# Longitudinal and XYZ polarisation separation: limits and scaling

## Model and conventions

$\hat{\mathbf Q}$ is the unit scattering vector and $\hat{\mathbf n}$ the axis along which the neutron spin is prepared and analysed. All cross-sections are differential, per atom and per steradian, integrated over energy transfer in the static approximation. NSF and SF denote the non-flip and flip parts. Three contributions enter:

- $M$: magnetic scattering from a paramagnet with isotropic, mutually uncorrelated moments and no net magnetisation.
- $I$: isotope incoherence.
- $S$: nuclear-spin incoherence from unpolarised nuclei.

The setting is a model of nickel: a large crystal with nuclei fixed on its lattice sites, two spinless isotopes distributed at random, and $\mathbf Q$ between Bragg peaks. Hence $S=0$, and coherent nuclear scattering drops out. The temperature is 700 K, above the compiled Curie temperature of 627.5 K (Pajda 2001), which matches the paramagnetic premise.

## Which process flips the spin

An isotope contributes a scattering length times the unit operator in spin space. This operator cannot change the spin, so $I$ is purely non-flip.

Magnetic scattering has the operator $\boldsymbol\sigma\cdot\mathbf v$, with $\mathbf v$ proportional to $\mathbf M_\perp=\mathbf M-\hat{\mathbf Q}(\hat{\mathbf Q}\cdot\mathbf M)$. The component of $\mathbf v$ along $\hat{\mathbf n}$ is diagonal in the spin states and gives NSF; the normal components give SF. For the stated paramagnet

$$\langle v_i v_j^*\rangle=\tfrac12 M(\delta_{ij}-\hat Q_i\hat Q_j).$$

This tensor is real and symmetric, so the chiral term vanishes. Subtracting its $\hat{\mathbf n}\hat{\mathbf n}$ component from its trace gives

$$M_{\rm SF}=\tfrac12M\,[1+(\hat{\mathbf n}\cdot\hat{\mathbf Q})^2],\qquad M_{\rm NSF}=\tfrac12M\,[1-(\hat{\mathbf n}\cdot\hat{\mathbf Q})^2].$$

The same average applied to the scattered polarisation, $2\mathbf v(\mathbf v\cdot\mathbf P)-\mathbf P v^2$ for real $\mathbf v$, gives $\mathbf P'=-\hat{\mathbf Q}(\hat{\mathbf Q}\cdot\mathbf P)$ after division by $M$.

For unpolarised nuclear spins the corresponding tensor is proportional to $\delta_{ij}$. One of three equal components lies along $\hat{\mathbf n}$, so $S$ splits into $\tfrac13$ NSF and $\tfrac23$ SF.

## The XYZ combination

Let $\mathbf Q$ lie in the $xy$ plane at angle $\varphi$ to $x$. Then

$$\begin{aligned}
{\rm SF}_x&=\tfrac12M(1+\cos^2\varphi)+\tfrac23S,\\
{\rm SF}_y&=\tfrac12M(1+\sin^2\varphi)+\tfrac23S,\\
{\rm SF}_z&=\tfrac12M+\tfrac23S.
\end{aligned}$$

Adding the first two and subtracting twice the third removes both $\varphi$ and $S$:

$$M=2({\rm SF}_x+{\rm SF}_y-2\,{\rm SF}_z)=2(2\,{\rm NSF}_z-{\rm NSF}_x-{\rm NSF}_y).$$

The second form follows because SF + NSF is the same for all three axes. A single difference, $2({\rm SF}_x-{\rm SF}_z)=M\cos^2\varphi$, loses its signal as $\mathbf Q$ turns towards $y$. It equals its $y$ counterpart at $\varphi=\pi/4$.

## Dimensional analysis

$M$, $I$ and $S$ share one dimension, area per solid angle. Every polarisation ratio therefore depends on two numbers,

$$r=M/I,\qquad s=S/I,$$

together with angles and instrumental probabilities.

For classical moments of length $m$, the orientational average of the squared perpendicular component is $\tfrac23m^2$. With the neutron moment of $\gamma=$ 1.91304 nuclear magnetons, the classical electron radius $r_0$ and the magnetic form factor $f$,

$$M=\frac23\left(\frac{\gamma r_0}{2}\right)^2\left(\frac{m}{\mu_B}\right)^2f^2.$$

For isotope fractions $c$ and $1-c$ with scattering lengths $b_1$ and $b_2$, the incoherent part is the variance of the length:

$$I=c(1-c)(b_1-b_2)^2.$$

Their ratio is

$$r=\frac{g}{c(1-c)},\qquad g=\frac{(\gamma r_0 mf)^2}{6\mu_B^2(b_1-b_2)^2}.$$

**Numbers.** The compiled spin moment of nickel is 0.57 $\mu_B$ per atom (Ekholm 2018). The model assumes that moments of this length persist in the paramagnet. It also assumes $f=$ 0.9, $b_1=$ 14 fm, $b_2=$ 3 fm and $c=$ 0.7. Then $M=$ 1.27 fm²/sr, $I=$ 25.4 fm²/sr and $r=$ 0.0502. These are results of the model.

### Isotope fraction and moment

For a dilute isotope, $c\to0$, $r=(g/c)(1+c+\dots)$; exchanging $c$ and $1-c$ gives the other end. Near equal fractions, $c=\tfrac12+\eta$, $r=4g(1+4\eta^2+\dots)$, which is the minimum. If $4g<1$, magnetism and isotope incoherence are equal at

$$c_*=\tfrac12\left(1-\sqrt{1-4g}\right)=g+g^2+\dots$$

and at $1-c_*$. In the model $c_*=$ 0.0106. At the assumed fraction, the crossover $r=1$ instead requires an effective moment $mf=$ 2.29 $\mu_B$.

## Longitudinal regimes, P parallel to Q

With $\hat{\mathbf n}\parallel\hat{\mathbf Q}$ all magnetic scattering flips the spin. The ratio of scattered to incident polarisation along this axis is

$$D=\frac{1-r-s/3}{1+r+s}.$$

For spinless nuclei, $s=0$, the two regimes are

$$D=1-2r+2r^2+\dots\quad(r\ll1),\qquad D=-1+\frac2r+\dots\quad(r\gg1).$$

The sign changes at $r=1$. The model gives $D=$ 0.904, on the side dominated by isotopes.

Nuclei with spin change this as follows:

$$D=\frac{1-r}{1+r}-\frac{2s}{3}\frac{2-r}{(1+r)^2}+\dots\quad(s\to0),$$

$$D=-\frac13+\frac{4-2r}{3s}+\dots\quad(s\to\infty).$$

For $r<1$, $D$ vanishes at $s=3(1-r)$. In the $z$ flip channel of XYZ analysis, spin incoherence equals magnetism at $S=\tfrac34M$.

## Imperfect polarisation

Let each neutron be assigned to the wrong spin channel with probability $\epsilon<\tfrac12$, the same for both channels and all axes. Define $p=1-2\epsilon$. A purely non-flip scatterer then shows the flipping ratio $R_0=(1-\epsilon)/\epsilon$, so isotope incoherence without magnetism calibrates $\epsilon$. The model instrument has an assumed $R_0=$ 25, hence $\epsilon=$ 0.0385 and $p=$ 0.923.

With paramagnetism present and $\hat{\mathbf n}\parallel\hat{\mathbf Q}$, the measured NSF/SF ratio at $s=0$ is

$$R=\frac{R_0+r}{1+R_0r}.$$

For $r\to0$ at fixed $R_0$, $R=R_0-(R_0^2-1)r+\dots$. For $R_0\to\infty$ at fixed $r$, $R=1/r+(1-1/r^2)/R_0+\dots$. The crossover $R_0r=1$ is the point at which leaked isotope scattering equals the magnetic flip signal. Here $R_0r=$ 1.25, and the measured ratio is 11.1 instead of 25. Using the paramagnet itself as the non-flip calibrant would therefore give a wrong $\epsilon$.

In the $z$ channel at $s=0$, the measured flip cross-section is $\tfrac12M+\epsilon I$. The two terms are equal at $\epsilon=r/2$, which lies in the allowed range for $r<1$. The model gives 0.637 fm²/sr of magnetism and 0.977 fm²/sr of leakage: this flip channel contains more isotope scattering than magnetism.

The XYZ combination removes this leakage. Since each measured SF equals $p\,{\rm SF}+\epsilon(M+I+S)$, the last term cancels and the combination gives $pM$. Dividing by $p$ restores $M$.

## Q out of the plane

Let $\mathbf Q$ rise by an angle $\chi$ from the $xy$ plane. Inserting its three components gives

$$2({\rm SF}_x+{\rm SF}_y-2\,{\rm SF}_z)=M(1-3\sin^2\chi).$$

For small $\chi$ the relative error is $-3\chi^2+\dots$, with $\chi$ in radians. The result vanishes at $\sin^2\chi=\tfrac13$, or $\chi=$ 35.3°, and tends to $-2M$ along $z$. At $\chi=$ 5° the magnetic cross-section comes out low by a fraction 0.0228.

## Counting time

Leakage cancels in the mean but not in the noise. Let $K$ be the number of counts per unit cross-section, equal for all axes and proportional to counting time. The counts are independent and Poisson distributed, $\epsilon$ is known, no further background enters, and $\mathbf Q$ lies in the plane. The variance of the flip estimate is

$$\frac{4}{p^2K}({\rm SF}_x+{\rm SF}_y+4\,{\rm SF}_z)_{\rm measured}.$$

Inserting the channels gives

$$\mathrm{Var}_{\rm SF}=\frac{4}{p^2K}\left[\left(\tfrac72-\epsilon\right)M+(4-2\epsilon)S+6\epsilon I\right],$$

$$\mathrm{Var}_{\rm NSF}=\frac{4}{p^2K}\left[\left(\tfrac52+\epsilon\right)M+(2+2\epsilon)S+6(1-\epsilon)I\right].$$

The difference of the brackets is $p(M+2S-6I)$. The two estimates are equally precise at

$$r+2s=6,$$

for every $\epsilon<\tfrac12$. Below this line the flip channels give the smaller variance.

For $s=0$ and a relative standard error $\delta$, the flip estimate needs

$$KM=\frac{C}{\delta^2},\qquad C=\frac{4}{p^2}\left(\frac72-\epsilon+\frac{6\epsilon}{r}\right).$$

Its regimes are:

- **Good polarisation**, $\epsilon\to0$: $C=14+(52+24/r)\epsilon+\dots$
- **Poor polarisation**, $p\to0$: $C=12(1+1/r)/p^2+(2-12/r)/p$, which is an identity for all $p$.
- **Weak magnetism**, $r\to0$ at fixed $\epsilon>0$: the leading term is $24\epsilon/(p^2r)$, and the correction is $4(\tfrac72-\epsilon)/p^2$.
- **Strong magnetism**, $r\to\infty$: these two terms exchange roles.

Magnetic and leakage noise are equal at

$$\epsilon_c=\frac{7r}{2(6+r)},$$

which is below $\tfrac12$ for $r<1$. The model has $\epsilon_c=$ 0.0290, below its $\epsilon$, so leakage supplies the larger part of the noise.

Since $K=C/(M\delta^2)$ and $M\propto m^2$, the required time scales as $m^{-2}$ for strong magnetism and as $m^{-4}$ for weak magnetism. In between, at fixed $I$, $\epsilon$ and $\delta$, the local exponent is

$$\frac{d\ln K}{d\ln m}=-2-2\,\frac{6\epsilon/r}{\tfrac72-\epsilon+6\epsilon/r},$$

which is −3.14 in the model.

For $\delta=$ 0.05 the flip estimate requires $KM=$ 1.51 × 10⁴ per axis. Perfect polarisation would reduce this to 5600. The non-flip estimate needs 14.6 times the counting time of the flip estimate. As $r\to0$ this factor tends to $R_0$: the variance from purely non-flip isotope scattering is smaller in the flip estimate by the flipping ratio.

The required $KM$ of the flip estimate falls as $1/r$ for weak magnetism and levels off for strong magnetism, staying below that of the non-flip estimate until the two curves cross at $r=6$. Both are plotted against $r$ for $s=0$, $\delta=$ 0.05 and $\epsilon=$ 0.0385, together with the two limiting terms of the flip estimate. The nickel model, at $r=$ 0.0502, lies close to where these limits meet, so neither alone describes it.

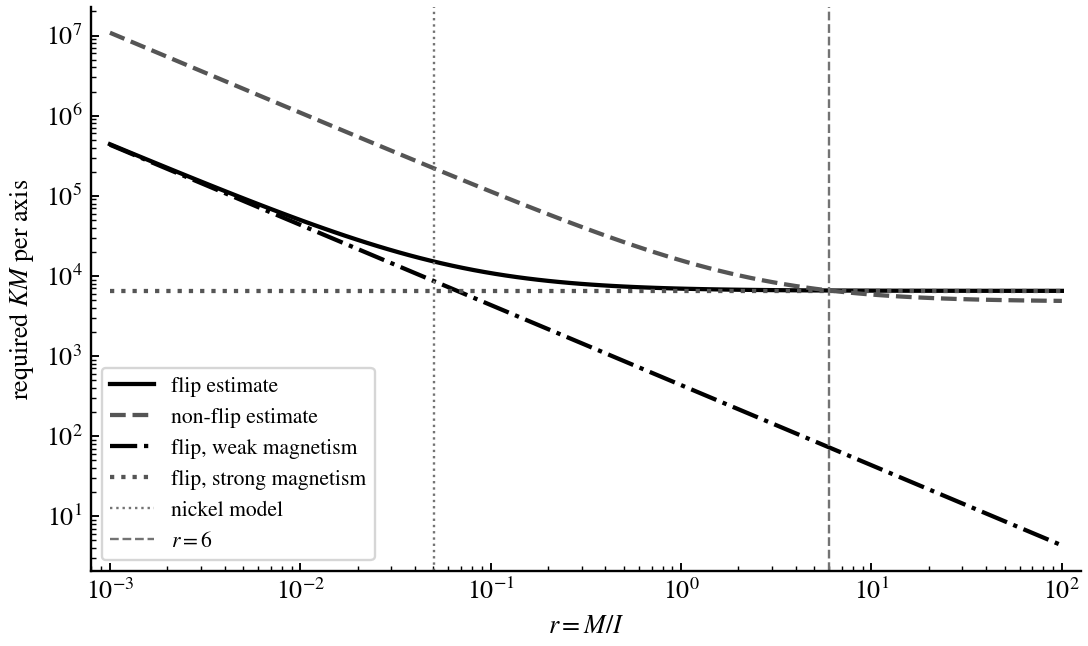

## Crossovers in the nickel model

| Competing contributions, $s=0$ | Condition | Model value at the crossover |
|---|---|---|
| Total magnetism and isotope incoherence | $c=c_*$ | $c=$ 0.0106 |
| Magnetism and leakage, $z$ channel | $\epsilon=r/2$ | $\epsilon=$ 0.0251 |
| Magnetic and leakage noise, XYZ | $\epsilon=\epsilon_c$ | $\epsilon=$ 0.0290 |
| Magnetism and leakage, $\hat{\mathbf n}\parallel\hat{\mathbf Q}$ | $\epsilon=r/(1+r)$ | $\epsilon=$ 0.0478 |

The assumed instrument, with $\epsilon=$ 0.0385, lies between the last two rows. Its longitudinal flip channel with $\mathbf P\parallel\mathbf Q$ still contains more magnetism than leakage, while leakage dominates the noise of the XYZ flip estimate.